STUDENT: A cell that reaches its window with probability p on each attempt needs 1/p attempts on average. If all n cells of a block are pulsed in parallel, why doesn't the block also need 1/p rounds?

LECTURER: Because the block has to wait for its slowest cell, and the mean of a maximum can exceed every one of the individual means. Let me fix the premises first, then compute that mean.

Premise 1. A round is one programming attempt on every cell still outside its window, all in parallel, followed by one verify read of those cells.

Premise 2. Each attempt succeeds with the same probability p, where 0 < p < 1, independently of all other attempts, on the same cell and on other cells.

Premise 3. The verify read makes no errors. A cell that has passed receives no further programming pulse and stays in its window until the block is finished.

Premise 4. Rounds continue until every cell has passed, with no upper limit on their number.

I write q = 1 − p for the failure probability and λ = −ln q, with ln the natural logarithm. Since 0 < q < 1, λ is positive, and q = e^(−λ).

STUDENT: In a crosspoint array the cells share lines. Which premise deals with a pulse on one cell disturbing its neighbour?

LECTURER: Premise 3. If a later pulse could push a passed cell out of its window, that cell would reopen, and the block might still be unfinished after every cell had passed once. Premise 3 excludes this, so the block is finished at the moment the last cell passes for the first time.

STUDENT: Then start with one cell. Where does 1/p come from?

LECTURER: Step 1, the single cell. Let N be the number of the round in which the cell passes. It is attempted once in every round until then, so N > k means that its first k attempts all failed. By independence

P(N > k) = q^k,  k = 0, 1, 2, ...

Now I need the mean. N is a positive integer, so it equals the number of integers k ≥ 0 that satisfy k < N. Those are k = 0, 1, ..., N − 1, which is N values. Write that count as a sum of indicators, each 1 if N > k and 0 otherwise, and take the expectation:

E(N) = Σ_{k≥0} P(N > k).  (1)

STUDENT: You exchanged an expectation with an infinite sum.

LECTURER: The terms are nonnegative, and Tonelli's theorem permits the exchange in that case. With P(N > k) = q^k, the geometric series gives

E(N) = 1/(1 − q) = 1/p.

Step 2, the block. Let N_1, ..., N_n be the passing rounds of the n cells, and let M be the number of rounds the block needs. By the premises

M = max(N_1, ..., N_n).

The event M ≤ k occurs exactly when every cell has passed by round k. Each cell has done so with probability 1 − q^k, and the cells are independent, so

P(M ≤ k) = (1 − q^k)^n.

M is also a positive integer, so equation (1) applies to it:

E(M) = Σ_{k≥0} [1 − (1 − q^k)^n].  (2)

STUDENT: Does that series converge? And could M be infinite?

LECTURER: The event M > k means that at least one cell is still open after k rounds. The probability of a union is at most the sum of the probabilities, so

P(M > k) ≤ n q^k.  (3)

The right side tends to zero, so M is finite with probability one. It is also summable, so the series converges. Summing (3) from k = K onwards gives a bound on what is lost by stopping early:

Σ_{k≥K} P(M > k) ≤ n q^K / p.  (4)

STUDENT: How much does independence between cells matter? Each cell on its own still has mean 1/p.

LECTURER: It matters a great deal. Suppose all cells shared the outcome of each attempt, so that they all passed or all failed together. Each cell alone would behave as before, but then M = N_1 and the block mean would be 1/p for every n. The product in step 2 would be wrong. So the individual success probability does not determine the block mean; the joint behaviour enters too.

STUDENT: I'd trust (2) more if you got a case of it without the maximum.

LECTURER: Take two cells and condition on the first round. Both remain open with probability q², exactly one remains open with probability 2pq, and none with probability p². One round has been spent in any case. If one cell remains, it needs 1/p further rounds on average. If both remain, the situation is the initial one again, because attempts have no memory. Writing E_2 for the two-cell mean,

E_2 = 1 + 2pq · (1/p) + q² E_2.

We know from (4) that E_2 is finite, so we may solve for it:

E_2 = (1 + 2q)/(1 − q²).

Now use (2) with n = 2. The summand is 1 − (1 − q^k)² = 2q^k − q^(2k), and two geometric series give

2/(1 − q) − 1/(1 − q²) = [2(1 + q) − 1]/(1 − q²) = (1 + 2q)/(1 − q²).

The two routes agree. The single-cell mean is 1/(1 − q) = (1 + q)/(1 − q²), so the second cell adds q/(1 − q²), which is positive. That answers your opening question for two cells.

STUDENT: Fine. But (2) doesn't show me how the mean grows with n. Where would a logarithm come from?

LECTURER: From comparing the sum with an integral. Step 3: define, for real x ≥ 0,

f(x) = 1 − (1 − e^(−λx))^n.

At integers, f(k) is the summand of (2). As x increases, e^(−λx) falls, so 1 − e^(−λx) rises, and so does its n-th power. Hence f is strictly decreasing. On the interval from k to k + 1 this gives

f(k + 1) < ∫_k^{k+1} f(x) dx < f(k).

Add these inequalities over k = 0, 1, 2, .... The right-hand sum is E(M). The left-hand sum is E(M) without its first term, f(0) = 1. With I = ∫_0^∞ f(x) dx we have

E(M) − 1 < I < E(M),

or, rearranged,

I < E(M) < 1 + I.  (5)

STUDENT: So the integral fixes the mean to within one round, for every n. Can you do the integral?

LECTURER: Step 4. Substitute u = 1 − e^(−λx). Then du = λ e^(−λx) dx = λ(1 − u) dx, and u runs from 0 to 1. The integral becomes

I = (1/λ) ∫_0^1 (1 − u^n)/(1 − u) du.

The quotient is the finite geometric sum 1 + u + u² + ... + u^(n−1). Integrating term by term,

I = (1/λ)(1 + 1/2 + 1/3 + ... + 1/n) = H_n/λ,

where H_n denotes the n-th harmonic number. Inequality (5) now reads

H_n/λ < E(M) < 1 + H_n/λ.  (6)

STUDENT: That's a harmonic number, not a logarithm.

LECTURER: Step 5 connects them. The function 1/x is decreasing, so 1/j is less than the integral of 1/x from j − 1 to j, for j = 2, ..., n. Adding these, and keeping the term j = 1 separately, gives

H_n ≤ 1 + ln n.

For the other side, 1/x is convex, so its graph between j and j + 1 lies below the chord. The integral is therefore less than the area of the trapezoid:

∫_j^{j+1} dx/x < (1/2)[1/j + 1/(j + 1)].

Add these for j = 1, ..., n − 1. Each interior term 1/j appears twice with weight 1/2, while the two end terms appear once:

ln n ≤ H_n − 1/2 − 1/(2n).

Equality holds for n = 1, where both sides vanish. In every case H_n > ln n + 1/2. Insert both bounds in (6):

(ln n + 1/2)/λ < E(M) < 1 + (1 + ln n)/λ.  (7)

Step 6: for n ≥ 2, divide by ln n/λ, which is positive:

1 + 1/(2 ln n) < E(M)/(ln n/λ) < 1 + (1 + λ)/ln n.  (8)

Keep p fixed and let n increase without bound. Both outer expressions tend to 1, so the ratio does too. This is the precise sense of the growth law

E(M) ~ ln n/λ = ln n/[−ln(1 − p)],  n → ∞ at fixed p.  (9)

STUDENT: If the ratio tends to 1, does the difference tend to zero?

LECTURER: No. Subtract ln n/λ from (7):

1/(2λ) < E(M) − ln n/λ < 1 + 1/λ.

The difference stays above a positive number that doesn't depend on n. It also stays below another such number, and that is why its share of the total vanishes as the logarithm grows. For a given block, (2) supplies the mean and (9) supplies its leading growth.

STUDENT: For one cell the logarithm is zero, although the mean is 1/p. Isn't that a contradiction?

LECTURER: It would be one if (9) were an equality at each n. It is a limit statement for large n. The sum (2) does cover n = 1: its summand is then q^k, and it returns 1/p.

STUDENT: Then why isn't the growth ln(n)/p? That would be the single-cell mean times a logarithm.

LECTURER: Look at the expected number of cells still open after k rounds. By linearity it is n q^k. Treat k as a real variable for a moment and ask where this number falls to one: n e^(−λk) = 1 gives k = ln n/λ. The scale is set by how fast the survivors thin out, and each round multiplies their expected number by q. The series

λ = −ln(1 − p) = p + p²/2 + p³/3 + ...

shows that λ > p. So ln(n)/p is larger than the leading term by the factor λ/p, at every n ≥ 2.

STUDENT: And how does a larger block change the leading term?

LECTURER: Replace n by n/q, supposing that this is an integer. Then ln(n/q)/λ = ln n/λ + 1. Enlarging the block by the factor 1/q adds one round to the leading term.

STUDENT: Let's put numbers in. Take a block of 4096 binary TaOx cells.

LECTURER: I model them by the four premises, with an assumed success probability p = 0.99 per attempt, the same for either target state. The results are those of this model. The failure probability is q = 0.0100, and λ = 4.605.

Follow the survivors first. After one round, n q = 41.0 cells are open on average. After two rounds, the expected number is n q² = 0.410.

STUDENT: With such a high p, couldn't the whole block pass at once?

LECTURER: That requires every first attempt to succeed, which has probability p^n = 1.32 × 10⁻¹⁸. The probability of being finished within two rounds is

P(M ≤ 2) = (1 − q²)^n = 0.664,

and within three rounds it is

P(M ≤ 3) = (1 − q³)^n = 0.9959.

For the mean, use the terms of (2):

k = 0: P(M > 0) = 1
k = 1: P(M > 1) = 1 − p^n, with p^n as above
k = 2: P(M > 2) = 0.3361
k = 3: P(M > 3) = 0.00409
k = 4: P(M > 4) = 4.10 × 10⁻⁵

I continue the sum through k = 7. By (4) with K = 8, the omitted remainder is at most n q^8/p = 4.1 × 10⁻¹³. The result is

E(M) = 2.340 rounds.

STUDENT: And the logarithm?

LECTURER: The leading term is ln n/λ = 1.806, which is below the mean, as (7) requires. The mean exceeds it by the fraction 0.296, and (8) allows a fraction of up to 0.674. The harmonic bounds (6) place the mean between 1.932 and 2.932 rounds, and the sum lies between them.

The mean number of rounds E(M) is plotted against the block size n at fixed p = 0.99, together with the leading term ln n/λ and the two bounds of (6). The mean climbs in smooth steps, while the leading term is a straight line on the logarithmic axis and stays below it. The steps remain between the harmonic bounds over the whole range.

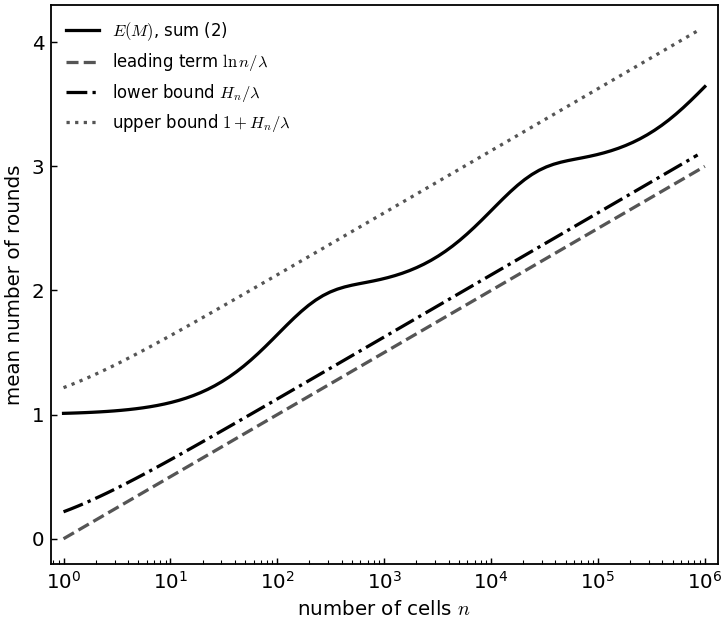

STUDENT: A single cell would need how many?

LECTURER: 1/p = 1.010 rounds. The block therefore takes 2.32 times as many rounds on average as a single cell.

STUDENT: Does each cell then receive that many more pulses?

LECTURER: No, because passed cells are no longer pulsed. The total number of programming attempts is N_1 + ... + N_n, and its mean is n/p = 4137.4, or 1/p per cell. Parallel programming leaves that average unchanged. What grows with the block is the number of rounds until the last cell passes: in this model, 2.340 on average.